Area sum rule for the interface-state conductance peak

Statement

Let G_p be the parallel conductance per unit area of interface states between silicon and its gate dielectric, ω the angular frequency, q > 0 the elementary charge and D_it the density of states per unit area and energy. If D_it is uniform and the states exchange carriers with the majority band alone, then

∫ (G_p/ω) d(ln ω) = (π/2) q² D_it, with ω running from 0 to ∞ (ln ω from −∞ to ∞).

The area depends neither on the distribution of surface potential over parallel patches nor on the capture cross-section. Two patches suffice to show this in closed form.

Premises and conventions

The silicon is n-type and non-degenerate. Small signals vary as exp(jωt). The capacitance of the dielectric and the series resistance have been removed from the admittance. The patches differ in their steady surface potential ψ, counted positive for downward band bending, but share the small-signal amplitude δψ, so their admittances add in proportion to area. D_it is the same at all energies and in all patches. Depletion capacitance adds to the imaginary part of the admittance and leaves G_p unchanged.

With capture coefficient c and surface electron density n_s, define τ = 1/(c n_s). Since n_s ∝ exp(qψ/kT), a higher ψ gives a shorter τ.

The two-patch model

Take a model stack of silicon, an interface layer and HfO₂. Half its area lies 2kT/q above the middle surface potential and half lies 2kT/q below it. The spread is 4kT/q, or 0.103 V at 300 K. If τ₀ belongs to the middle potential, the patches have

τ₁ = τ₀ e⁻² and τ₂ = τ₀ e².

With g(x) = ln(1 + x²)/(2x), the model's conductance is

G_p/ω = (q² D_it/2) [g(ωτ₁) + g(ωτ₂)].

Its area up to the frequency ω is

A(ω) = (q² D_it/2) [F(ωτ₁) + F(ωτ₂)], F(x) = arctan x − g(x).

Since F(0) = 0 and F(∞) = π/2, the total area is (π/2) q² D_it. Both relaxation times have dropped out.

Proof of the patch response

Consider N states per unit area at one energy, with occupation f and emission rate e_n. Any degeneracy factor is absorbed into the energy of the state. The rate equation is

df/dt = c n_s (1 − f) − e_n f.

Equilibrium gives e_n f = c n_s (1 − f), hence c n_s + e_n = 1/(fτ). A small signal changes n_s by the fraction δn_s/n_s = q δψ/kT. Linearising,

jω δf = (1 − f)(q δψ/kT)/τ − δf/(fτ),

δf = f(1 − f)(q δψ/kT)/(1 + jωfτ).

The charging current per unit area is jωqN δf. Dividing it by δψ and taking the real part gives

G_p/ω = (q² N/kT) f(1 − f) · ωfτ/(1 + ω²f²τ²).

For a continuum, N becomes D_it dE. The Fermi function obeys f(1 − f) dE/kT = −df, and f runs from 1 to 0 as E rises. With τ independent of energy within a patch,

G_p/ω = q² D_it ∫₀¹ ωτf/(1 + ω²τ²f²) df = q² D_it g(ωτ).

Proof of the area

Differentiation gives

dF/dx = 1/(1 + x²) + ln(1 + x²)/(2x²) − 1/(1 + x²) = g(x)/x.

Because d(ln ω) = dx/x for x = ωτ, F is the accumulated area of one patch in units of q² D_it. As x → 0, both arctan x and g(x) vanish. As x → ∞, g(x) vanishes and arctan x tends to π/2. Averaging the two patches proves the closed result.

Numbers for the model

Assume D_it = 10¹² cm⁻² eV⁻¹ and τ₀ = 10⁻⁵ s. Then τ₁ = 1.35 × 10⁻⁶ s and τ₂ = 7.39 × 10⁻⁵ s. The capacitance scale q² D_it is 1.60 × 10⁻⁷ F/cm², and the total area is 2.52 × 10⁻⁷ F/cm².

A finite frequency window collects A(ω_high) − A(ω_low). From 100 Hz to 10⁶ Hz this is 87.0 % of the total. Inserting the truncated area for the total area (π/2) q² D_it would return 8.70 × 10¹¹ cm⁻² eV⁻¹ instead of the assumed density. The missing part follows from F and can be restored once τ₁ and τ₂ are known.

Comparison with the general statement

Let P(ψ) be any normalised distribution of surface potential. Let τ be positive and finite, and allow it to depend on both ψ and f, which also covers a cross-section that varies with patch or energy. All integrands are non-negative, so the order of integration may be exchanged:

∫ (G_p/ω) d(ln ω) = q² D_it ∫ P(ψ) dψ ∫₀¹ df ∫₀^∞ τf/(1 + ω²τ²f²) dω.

For every f > 0 the last integral is π/2. The other two integrals are 1. This proves the general statement, and the two-patch model is the case in which P consists of two equal spikes.

A continuous spread shows the same area in a single broad peak. Let ψ be distributed uniformly over the same total width of 4kT/q. With x = ωτ₀,

G_p/(ω q² D_it) = (1/4) ∫₋₂² g(x eᵘ) du = [F(x e²) − F(x e⁻²)]/4.

The three curves, in units of q² D_it, compare as follows:

ωτ₀ | uniform potential | two patches | continuous spread
0.268 | 0.129 | 0.210 | 0.171
1.98 | 0.402 | 0.156 | 0.297
14.6 | 0.184 | 0.223 | 0.204

The two-patch curve has a dip between two maxima. The continuous curve has one maximum, as follows. The sign of dg/dx is that of 2y/(1 + y) − ln(1 + y), where y = x². This expression starts at zero, rises until y = 1 and then falls without bound, so g has one maximum. The slope of the continuous curve against ln x is [g(x e²) − g(x e⁻²)]/4. It is positive while both arguments lie on the rising side of g and negative when both lie on the falling side. In between, the first term falls and the second rises, so the slope changes sign once.

The plot below shows G_p/ω in units of q² D_it against ωτ₀ for the three cases, with the two patches 4kT/q apart and the continuous spread of the same total width. Uniform potential gives the highest peak, the two patches give two lower maxima, and the continuous spread gives a single broad one. Because the frequency axis is logarithmic, the area under each complete curve is the same, π/2.

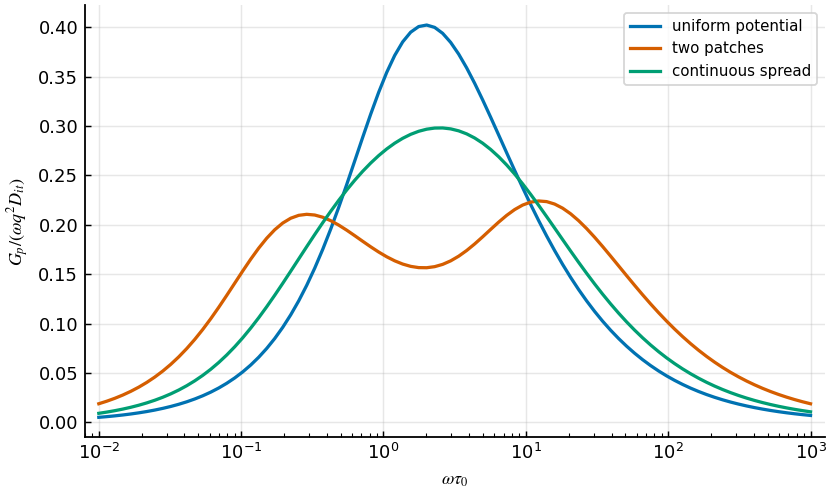

The maximum of the continuous curve lies at ωτ₀ = 2.48 and has height 0.298 q² D_it. For uniform potential the height is 0.402 q² D_it. Reading the broad peak with the uniform-potential height factor would therefore give 7.41 × 10¹¹ cm⁻² eV⁻¹. Its full area gives the assumed 10¹² cm⁻² eV⁻¹: the spread lowers and widens the peak while preserving the area.